# Minimal coupling in Schwinger's propagator: the correction from a Pauli term

## Problem

An electron of charge $-e$, with $e>0$, moves in an unbounded model crystal with an isotropic Dirac spectrum of velocity $v$ and half-gap $m$. A uniform static field $B>0$ points along $z$. There are no interactions and no disorder. Schwinger's propagator assumes **minimal coupling**: the whole effect of the field is the replacement of $\mathbf p$ by $\boldsymbol\Pi=\mathbf p+e\mathbf A$.

**(a)** Derive the propagator and its poles, and identify the step that uses minimal coupling.

**(b)** Drop the assumption by adding an anomalous magnetic moment (a Pauli term). Derive the first correction to the propagator and bound the remainder.

**(c)** Find the displaced poles.

**(d)** Find the shift of the field at which an electron gas of fixed density enters the quantum limit.

**(e)** Evaluate the corrections for a model narrow-gap Dirac semiconductor at a few tesla.

**Conventions.** In the algebra $\hbar=v=1$, so that $m$ and all momenta are energies. The field appears as $b=eB$, which in ordinary units is the squared energy $b=\hbar e v^2B$. With two sets of Pauli matrices, $\rho_i$ for the band index and $\sigma_i$ for the spin,

$$\alpha_i=\rho_x\otimes\sigma_i,\qquad \beta=\rho_z\otimes 1,\qquad \Sigma_z=1\otimes\sigma_z .$$

The subscript $\perp$ denotes the $xy$ plane. The vector potential lies in this plane and is independent of $z$, so $p_z$ is conserved and is treated as a number. The propagator at energy $E$ is the resolvent $G=(E-H)^{-1}$.

## Solution

### (a) The propagator and the place of the assumption

The minimally coupled Hamiltonian is

$$H_0=H_\perp+\alpha_zp_z,\qquad H_\perp=\boldsymbol\alpha_\perp\cdot\boldsymbol\Pi_\perp+\beta m .$$

The matrices $\alpha_i$ and $\beta$ anticommute with one another, $\alpha_x\alpha_y=i\Sigma_z$, and $[\Pi_x,\Pi_y]=-ib$. Squaring therefore gives

$$H_0^2=p_z^2+m^2+\Pi_\perp^2+b\Sigma_z . \tag{1}$$

Write $G_0=(E+H_0)D_0$, and represent the second factor by an integral over the proper time $s$:

$$D_0=\frac{1}{E^2-H_0^2}=-i\int_0^\infty ds\;e^{is(E^2-H_0^2)} . \tag{2}$$

Here $s$ runs along a ray with $-\pi/2\le\arg s<0$, and $E^2$ is real and lies below the spectrum of the squared Hamiltonian. The integral then converges. Other energies are reached by analytic continuation.

The terms of (1) commute, so the exponential factorises, and the factor left to find is $e^{-is\Pi_\perp^2}$. Write its kernel as $e^{i\Phi}$ times a function of $\mathbf r-\mathbf r'$, where

$$\Phi=-e\int_{\mathbf r'}^{\mathbf r}\mathbf A\cdot d\mathbf l$$

is taken along the straight line. Moving $\boldsymbol\Pi_\perp$ through the phase turns it into $-i\nabla+\tfrac b2\,\hat{\mathbf z}\times(\mathbf r-\mathbf r')$. Expand the remaining function in plane waves $e^{i\mathbf p_\perp\cdot(\mathbf r-\mathbf r')}$. On its Fourier transform,

$$\boldsymbol\Pi_\perp\;\to\;\mathbf p_\perp+\frac{ib}{2}\,\hat{\mathbf z}\times\nabla_p . \tag{3}$$

The cross term in the square of (3) is proportional to the angular momentum and vanishes on a function of $p_\perp^2$. The transform $f$ of the kernel thus obeys

$$i\,\partial_sf=\Big(p_\perp^2-\frac{b^2}{4}\nabla_p^2\Big)f,\qquad f(s=0)=1 .$$

Substitution confirms the solution

$$f=\frac{1}{\cos bs}\,\exp\Big(-ip_\perp^2\,\frac{\tan bs}{b}\Big). \tag{4}$$

Let a tilde mark the Fourier transform of a kernel from which $e^{i\Phi}$ has been removed. Equations (1), (2) and (4) give Schwinger's result:

$$\tilde D_0=-i\int_0^\infty\frac{ds}{\cos bs}\,\exp\Big\{is\Big[E^2-p_z^2-m^2-p_\perp^2\frac{\tan bs}{bs}\Big]\Big\}\;e^{-ibs\Sigma_z}. \tag{5}$$

Without the spin factor $e^{-ibs\Sigma_z}$, the quantity $i\tilde D_0$ is the scalar propagator.

On the chosen ray $|e^{-2ibs}|<1$, so the generating function of the Laguerre polynomials $L_l$ applies:

$$f=2e^{-p_\perp^2/b}\sum_{l=0}^\infty(-1)^lL_l\big(2p_\perp^2/b\big)\,e^{-i(2l+1)bs}.$$

Integrating term by term, for an eigenvalue $\sigma=\pm1$ of $\Sigma_z$, puts the poles at $E^2=p_z^2+m^2+(2l+1+\sigma)b$. With $n=l+(1+\sigma)/2$ this reads

$$E^2=p_z^2+M_n^2,\qquad M_n=\sqrt{m^2+2nb},\qquad n=0,1,2,\dots \tag{6}$$

**Minimal coupling enters in equation (1).** The spin term there comes from the commutator of the kinetic momenta. Its coefficient $b$ is therefore tied to the orbital term and equals half the spacing $2b$ of the eigenvalues of $\Pi_\perp^2$. This has two consequences:

- The states $(l,\sigma=+1)$ and $(l+1,\sigma=-1)$ are degenerate, so each level with $n\ge1$ is a doublet.
- In the level $n=0$, where $l=0$ and $\sigma=-1$, the spin term cancels the orbital zero-point term, and the energy is independent of the field.

### (b) The first correction

Add the Pauli term, with an anomalous $g$ factor $g_a$ and the Bohr magneton $\mu_B$:

$$H=H_0+\Delta\,T,\qquad T=\beta\Sigma_z,\qquad \Delta=\tfrac12\,g_a\mu_BB .$$

We take $g_a$ to be independent of field and momentum, and we require $0<\Delta<m$.

**Step 1: square the Hamiltonian.** Both $\beta$ and $\Sigma_z$ anticommute with $\alpha_x$ and $\alpha_y$, so their product $T$ commutes with these two matrices. It also commutes with $\beta$, anticommutes with $\alpha_z$, and satisfies $T^2=1$. Half the anticommutator of $T$ with $H_0$ is then

$$K=TH_\perp=m\Sigma_z+T\,\boldsymbol\alpha_\perp\cdot\boldsymbol\Pi_\perp,\qquad K^2=H_\perp^2=H_0^2-p_z^2 .$$

The operator $K$ is Hermitian and commutes with $T$ and $H_\perp$. It also commutes with $\alpha_z$, because each of its two factors anticommutes with $\alpha_z$. Hence $K$ commutes with both $H_0$ and $H$, and equation (1) is replaced by

$$H^2=H_0^2+2\Delta K+\Delta^2=p_z^2+(K+\Delta)^2 . \tag{7}$$

**Step 2: expand the proper-time exponential.** Since $K$ commutes with $H_0^2$,

$$e^{is(E^2-H^2)}=e^{-is(2\Delta K+\Delta^2)}\;e^{is(E^2-H_0^2)} .$$

To first order in $\Delta$ the new factor is $1-2is\Delta K$. Insert it in the integral for $D=(E^2-H^2)^{-1}$ and use $\int_0^\infty s\,e^{isX}ds=-1/X^2$. The first-order parts of $D$ and of $G=(E+H)D$ are

$$D_1=2\Delta K D_0^2,\qquad G_1=\Delta\,TD_0+(E+H_0)D_1 . \tag{8}$$

**Step 3: evaluate the kernel.** Acting on the function (4), the operator (3) becomes multiplication by $\mathbf p_\perp+\tan(bs)\,\hat{\mathbf z}\times\mathbf p_\perp$. The relations $\alpha_x\Sigma_z=-i\alpha_y$ and $\alpha_y\Sigma_z=i\alpha_x$ then give

$$\boldsymbol\alpha_\perp\cdot\boldsymbol\Pi_\perp\,f\;\to\;\boldsymbol\alpha_\perp\cdot\mathbf p_\perp\,\big(1+i\Sigma_z\tan bs\big)f=\boldsymbol\alpha_\perp\cdot\mathbf p_\perp\,\frac{e^{ibs\Sigma_z}}{\cos bs}\,f .$$

In this term the exponential cancels the spin factor of (5), while the term $m\Sigma_z$ of $K$ keeps it. The result is

$$\boxed{\;\tilde D_1=-2\Delta\int_0^\infty ds\;s\;e^{is(E^2-p_z^2-m^2)}\,f\,\Big[m\Sigma_z\,e^{-ibs\Sigma_z}+\frac{\beta\Sigma_z\,\boldsymbol\alpha_\perp\cdot\mathbf p_\perp}{\cos bs}\Big]\;} \tag{9}$$

The phase $e^{i\Phi}$ is unchanged. The second term in the bracket connects opposite values of $\Sigma_z$, so the correction cannot be reproduced by changing the coefficient in the spin factor of (5).

**Step 4: bound the remainder.** At fixed $p_z$, let $d$ be the distance of $E$ from the spectrum of $H_0$. In the operator norm, $\|G_0\|=1/d$ and $\|T\|=1$. The Neumann series

$$G=G_0\sum_{k=0}^\infty(\Delta\,TG_0)^k$$

therefore converges for $\Delta<d$. Its term $k=1$ is $G_1$. Summing the geometric bound on the terms with $k\ge2$ gives

$$\frac{\|G_1\|}{\|G_0\|}\le\frac{\Delta}{d},\qquad \frac{\|G-G_0-G_1\|}{\|G_0\|}\le\frac{\Delta^2}{d\,(d-\Delta)} . \tag{10}$$

The expansion parameter is $\Delta/d$. For energies within $\Delta$ of a pole of $G_0$ we use (7) without expanding it.

### (c) The displaced poles

By (6) and the relation $K^2=H_0^2-p_z^2$, an eigenvalue $\kappa$ of $K$ satisfies $\kappa^2=M_n^2$. To find its sign, fix $n$, $p_z$ and the guiding centre of the orbit.

For $n\ge1$ the space has four dimensions, two for each value of $\Sigma_z$. The term $m\Sigma_z$ is traceless there, and the other term of $K$ is off-diagonal in the band index. Thus $K$ is traceless, and each of the values $\kappa=\pm M_n$ occurs twice.

For $n=0$ the space has two dimensions, with $\Sigma_z=-1$. The Hermitian operator $\boldsymbol\alpha_\perp\cdot\boldsymbol\Pi_\perp$ has the square $2nb=0$ and so vanishes. This leaves $\kappa=-m$.

Since $H_\perp=TK$, the Hamiltonian in each two-dimensional eigenspace of $K$ is

$$H=(\kappa+\Delta)\,T+p_z\alpha_z .$$

The matrices $T$ and $\alpha_z$ anticommute and square to one, so there is one level of each sign:

$$\boxed{\;E^2=p_z^2+(m-\Delta)^2\quad(n=0),\qquad E^2=p_z^2+(M_n\pm\Delta)^2\quad(n\ge1)\;} \tag{11}$$

For the positive energies, expansion in $\Delta$ gives

$$E=\sqrt{p_z^2+\kappa^2}+\frac{\Delta\,\kappa}{\sqrt{p_z^2+\kappa^2}}+O(\Delta^2).$$

Both consequences of minimal coupling found in (a) are lost. At $p_z=0$ each doublet splits by $2\Delta$, and half the gap between the two $n=0$ levels falls from $m$ to $m-\Delta$.

As a check, put $X=E^2-p_z^2-\kappa^2$. The eigenvalue of $D$ is

$$\frac{1}{X-2\Delta\kappa-\Delta^2}=\frac1X+\frac{2\Delta\kappa}{X^2}+O(\Delta^2),$$

in agreement with (8). The double poles of $D_1$ are the first-order trace of the displacement of the simple poles.

### (d) The onset of the quantum limit

Take zero temperature, filled negative-energy levels and a fixed density $n_e$ of electrons in the positive-energy levels. For $\Delta<m$ no level crosses zero, so this division is unaffected by the Pauli term. In the quantum limit all of these electrons occupy the level $n=0$.

A Landau level holds $b/2\pi$ states per unit area for each $p_z$. Filling it from $-p_F$ to $p_F$ gives

$$n_e=\frac{b}{2\pi}\,\frac{2p_F}{2\pi}=\frac{b\,p_F}{2\pi^2}.$$

At the onset field $B_Q$ the Fermi energy touches the bottom of the next branch, which by (11) lies at $M_1-\Delta$:

$$p_F^2+(m-\Delta)^2=(M_1-\Delta)^2,\qquad\text{so}\qquad p_F^2=2b-2\Delta\,(M_1-m).$$

Eliminate $p_F$ and use $M_1-m=2b/(M_1+m)$. In ordinary units the condition becomes

$$B_Q^3\Big[1-\frac{2\Delta}{M_1+m}\Big]=B_0^3,\qquad B_0=\frac{\hbar}{e}\,\big(2\pi^4n_e^2\big)^{1/3}, \tag{12}$$

where $\Delta$ and $M_1$ are taken at $B_Q$. The field $B_0$ is the onset for minimal coupling, and it is independent of $v$ and $m$. To first order in $g_a$ the bracket may be evaluated at $B_0$:

$$\boxed{\;\frac{B_Q-B_0}{B_0}=\frac{2\Delta}{3\,(M_1+m)}\bigg|_{B_0}+O(g_a^2)\;} \tag{13}$$

The shift is positive. The bottom of the next branch drops by $\Delta$, whereas the occupied state at $p_F$ drops, to first order, by the smaller amount $\Delta\,m/\sqrt{p_F^2+m^2}$. A higher field is then needed to empty that branch.

### (e) Size of the corrections

The model has the assumed parameters $v$ = 5 × 10⁵ m/s, $m$ = 10 meV, $g_a$ = 10 and $n_e$ = 2 × 10¹⁶ cm$^{-3}$. The results below belong to this model, and not to ZrTe$_5$ or any other real crystal. The premise $\Delta<m$ holds for fields below 34.6 T.

**Poles.** By (11), the gap shrinks by the fraction $\Delta/m$, and the bottoms of the two $n=1$ branches move by the fractions $\pm\Delta/M_1$.

| $B$ (T) | $M_1$ (meV) | $\Delta$ (meV) | Splitting $2\Delta$ (meV) | $\Delta/m$ (%) | $\Delta/M_1$ (%) |
|---|---|---|---|---|---|
| 1 | 20.7 | 0.289 | 0.579 | 2.89 | 1.40 |
| 3 | 33.0 | 0.868 | 1.74 | 8.68 | 2.63 |
| 5 | 41.8 | 1.45 | 2.89 | 14.5 | 3.46 |

The fraction $\Delta/m$ is proportional to $B$. The fraction $\Delta/M_1$ is smaller and grows more slowly, because $M_1$ exceeds $m$ and itself increases with the field.

The plot below shows the positive poles (11) with $n=0$ and $n=1$ at $p_z=0$ against the field, together with their values $m$ and $M_1$ for minimal coupling, for $v$ = 5 × 10⁵ m/s, $m$ = 10 meV and $g_a$ = 10. The Pauli term splits the $n=1$ doublet symmetrically about $M_1$, by an amount $2\Delta$ proportional to $B$. The $n=0$ level, which minimal coupling leaves flat, falls linearly as $m-\Delta$.

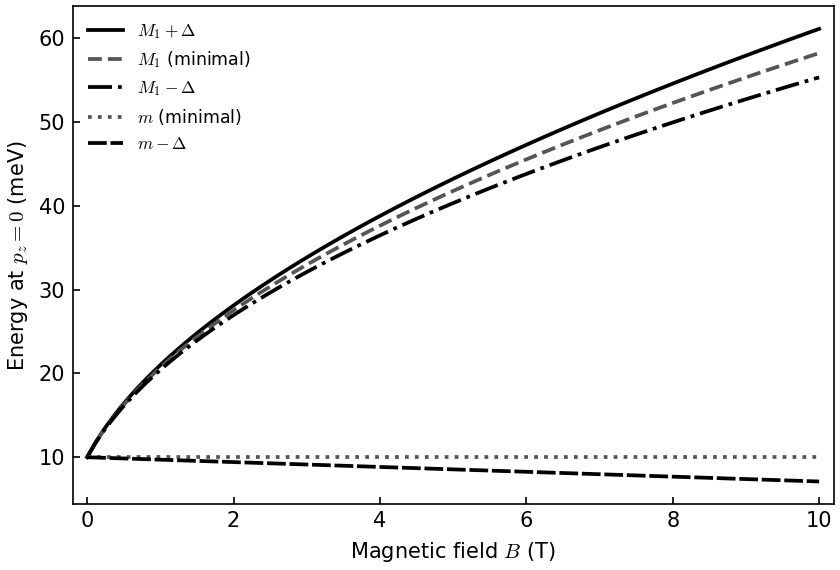

**Propagator.** In the middle of the gap, at $E=0$ and $p_z=0$, the distance to the spectrum is $d=m$. On the level $n=0$ the propagator there is

$$G=\frac{T}{m-\Delta}=\frac Tm\Big[1+\frac{\Delta}{m}+\frac{\Delta^2}{m(m-\Delta)}\Big],$$

so both bounds in (10) are attained. At 3 T the first correction is 8.68 % of Schwinger's propagator in norm, and all higher orders together amount to 0.826 %.

**Quantum limit.** Minimal coupling gives $B_0$ = 2.81 T. At this field $\Delta$ = 0.814 meV and $M_1$ = 32.0 meV, and (13) predicts an increase of 1.29 %. Solving (12) numerically gives $B_Q$ = 2.85 T, an increase of 1.34 %. The first-order formula thus reproduces the shift to better than one part in twenty.

At 3 T the model is therefore in the quantum limit. The Pauli term has reduced its gap by 8.7 % and split its first Landau doublet by 1.7 meV, while raising the onset field by 1.3 %.